## Appendix: Response of the focus term in a linewidth budget

### Model and question

A model KrF exposure prints lines whose width at best focus is $C_0=$ 180 nm, which is also the target. Defocus $z$ is measured from best focus, and the linewidth is taken as

$$
C(z)=C_0+a z^2
$$

for all $z$. The coefficient $a$ is fixed by an assumed pair of values: a defocus of 300 nm changes the linewidth by −9 nm, so $a=$ −1.00 × 10⁻⁴ nm$^{-1}$. Focus is normally distributed with mean offset $b$ and standard deviation $s$. The reference state has $b=0$ and $s=$ 80 nm.

The question is how the mean, the spread and the skewness of the linewidth respond when one condition is changed and the others stay fixed. Five changes are considered:

1. The focus deviation rises from 80 nm to 120 nm.
2. The mean focus moves from best focus to an offset of 80 nm.
3. The space between the lines is measured instead of the line, at fixed pitch.
4. The best-focus linewidth is adjusted so that the mean linewidth meets the target.
5. A second, independent linewidth error is added.

### The three moments

Write $z=b+st$, where $t$ is a standard normal variable. Its odd moments vanish, and $\langle t^2\rangle=1$, $\langle t^4\rangle=3$, $\langle t^6\rangle=15$. The mean of $z^2$ is $b^2+s^2$, so the mean linewidth differs from $C_0$ by

$$
M=a\,(b^2+s^2).
$$

The departure from the mean is

$$
C-\langle C\rangle=a\left[\,2bs\,t+s^2(t^2-1)\right].
$$

The two terms in the bracket are uncorrelated, because $\langle t(t^2-1)\rangle=0$. With $\langle (t^2-1)^2\rangle=2$ the variance is

$$
\sigma^2=a^2\,(4b^2s^2+2s^4).
$$

For the third central moment, $\langle t^2(t^2-1)\rangle=2$ and $\langle (t^2-1)^3\rangle=8$ give

$$
\mu_3=a^3\,(24b^2s^4+8s^6).
$$

The skewness is $\gamma=\mu_3/\sigma^3$. With $x=b^2/s^2$ it becomes

$$
\gamma=\operatorname{sgn}(a)\,2\sqrt2\;\frac{1+3x}{(1+2x)^{3/2}} .
$$

At best focus the slope $dC/dz=2az$ is zero, so a budget that keeps the linear term alone assigns no error to focus. The full moments are $M=as^2$, $\sigma=\sqrt2\,|a|s^2$ and $\gamma=2\sqrt2\,\operatorname{sgn}(a)$. In the reference state the mean linewidth is 179.36 nm, a shift of −0.640 nm, and the standard deviation is 0.905 nm. Since $a<0$, defocus of either sign narrows the line and the tail points to narrow lines. A line is wider than the mean when $|z|<s$, which holds for 68.3 % of the distribution.

### Change 1: larger focus deviation

**Reasoning.** At $b=0$ the linewidth change is $as^2t^2$. A larger $s$ multiplies every value of this change by the same factor. The mean shift therefore becomes more negative and the spread grows, both as $s^2$. A common positive factor leaves the skewness as it was.

**Calculation.** The factor is the squared ratio of the two deviations, 2.25. The mean shift becomes −1.44 nm and the standard deviation 2.04 nm. The skewness stays at −2.83.

### Change 2: mean focus away from best focus

**Reasoning.** The offset adds $ab^2$ to the mean shift, with the sign of $a$, so the lines become narrower on average. It also places the distribution on a slope, which adds the term linear in $t$ to the spread. The variance must rise. The linear term has a symmetric distribution and dominates when $|b|\gg s$, so the skewness tends to zero in that limit. The approach is monotonic, because

$$
\frac{d\ln|\gamma|}{dx}=\frac{3}{1+3x}-\frac{3}{1+2x}=-\frac{3x}{(1+3x)(1+2x)}<0
\qquad (x>0).
$$

An offset of the opposite sign gives the same three moments, since $b$ enters them as $b^2$.

**Calculation.** The chosen offset equals the focus deviation, so $x=1$. The mean shift doubles to −1.28 nm. The variance bracket rises from $2s^4$ to $6s^4$, which multiplies the standard deviation by $\sqrt3$ and gives 1.57 nm. Two thirds of this variance comes from the linear term. The skewness moves from −2.83 to −2.18.

How far from best focus must the mean focus lie before the linear term alone accounts for the spread? The plot compares the full standard deviation with that of the linear term as the offset $b$ varies, with the focus deviation held at $s=$ 80 nm. The linear term misses the entire 0.905 nm at best focus and is still clearly too low at $b=s$, but at $b=3s$ it falls short by only 2.7 %.

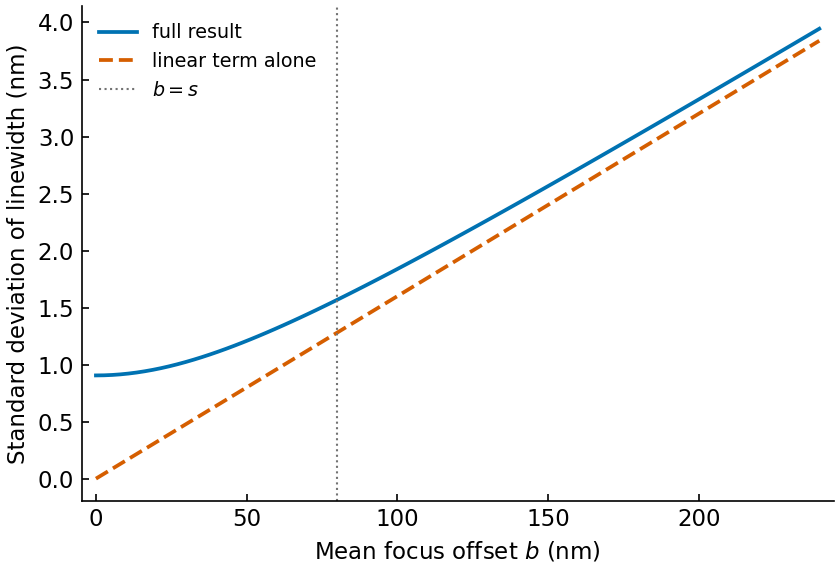

### Change 3: the space instead of the line

**Reasoning.** At fixed pitch $p$ and common defocus, the space is $p-C(z)=(p-C_0)-az^2$. Its focus coefficient is $-a$. The mean shift and the skewness are odd in the coefficient and change sign, while the standard deviation is even and stays.

**Calculation.** The mean space exceeds its best-focus value by 0.640 nm. The standard deviation is 0.905 nm and the skewness 2.83, so the tail now points to wide spaces.

### Change 4: recentred linewidth

**Reasoning.** Let an adjustment add a constant $\delta$ to $C_0$ and leave $a$ unchanged. The mean moves by $\delta$, but the departures from the mean do not change. Recentring can remove the bias and cannot reduce the spread or the skewness. The mean square error about the target is $(M+\delta)^2+\sigma^2$, which is smallest at $\delta=-M$.

**Calculation.** The required adjustment is $\delta=-as^2=$ 0.640 nm, so the best-focus linewidth must be larger than the target. The mean square error falls from $3a^2s^4$ to $2a^2s^4$. Its root falls by the factor $\sqrt{2/3}$, from 1.11 nm to 0.905 nm.

### Change 5: an independent second error

**Reasoning.** Let the added error be normal, with zero mean and an assumed standard deviation $u=$ 1 nm. Its zero mean leaves the mean shift alone. Variances of independent errors add, so the spread rises. Third central moments also add, and that of the normal error is zero. The numerator of the skewness is unchanged while its denominator grows, so the skewness shrinks in magnitude and keeps its sign.

**Calculation.** The total standard deviation is $\sqrt{\sigma^2+u^2}=$ 1.35 nm. The skewness is multiplied by $(\sigma^2/(\sigma^2+u^2))^{3/2}=$ 0.302 and becomes −0.855.

### Summary of the responses

Mean shifts refer to the target linewidth or, for the space, to its best-focus value.

| Condition | Mean shift (nm) | Standard deviation (nm) | Skewness |
|---|---:|---:|---:|
| Reference | −0.640 | 0.905 | −2.83 |
| 1. Larger focus deviation | −1.44 | 2.04 | −2.83 |
| 2. Mean focus offset | −1.28 | 1.57 | −2.18 |
| 3. Space measured | 0.640 | 0.905 | 2.83 |
| 4. Recentred linewidth | 0 | 0.905 | −2.83 |
| 5. Second error added | −0.640 | 1.35 | −0.855 |

The values belong to the model with the assumed focus coefficient. In changes 1 to 4 the mean shifts scale in proportion to $a$ and the standard deviations in proportion to $|a|$, and the skewness depends on the sign of $a$ and on $b^2/s^2$. In change 5 the ratio $u/\sigma$ enters as well.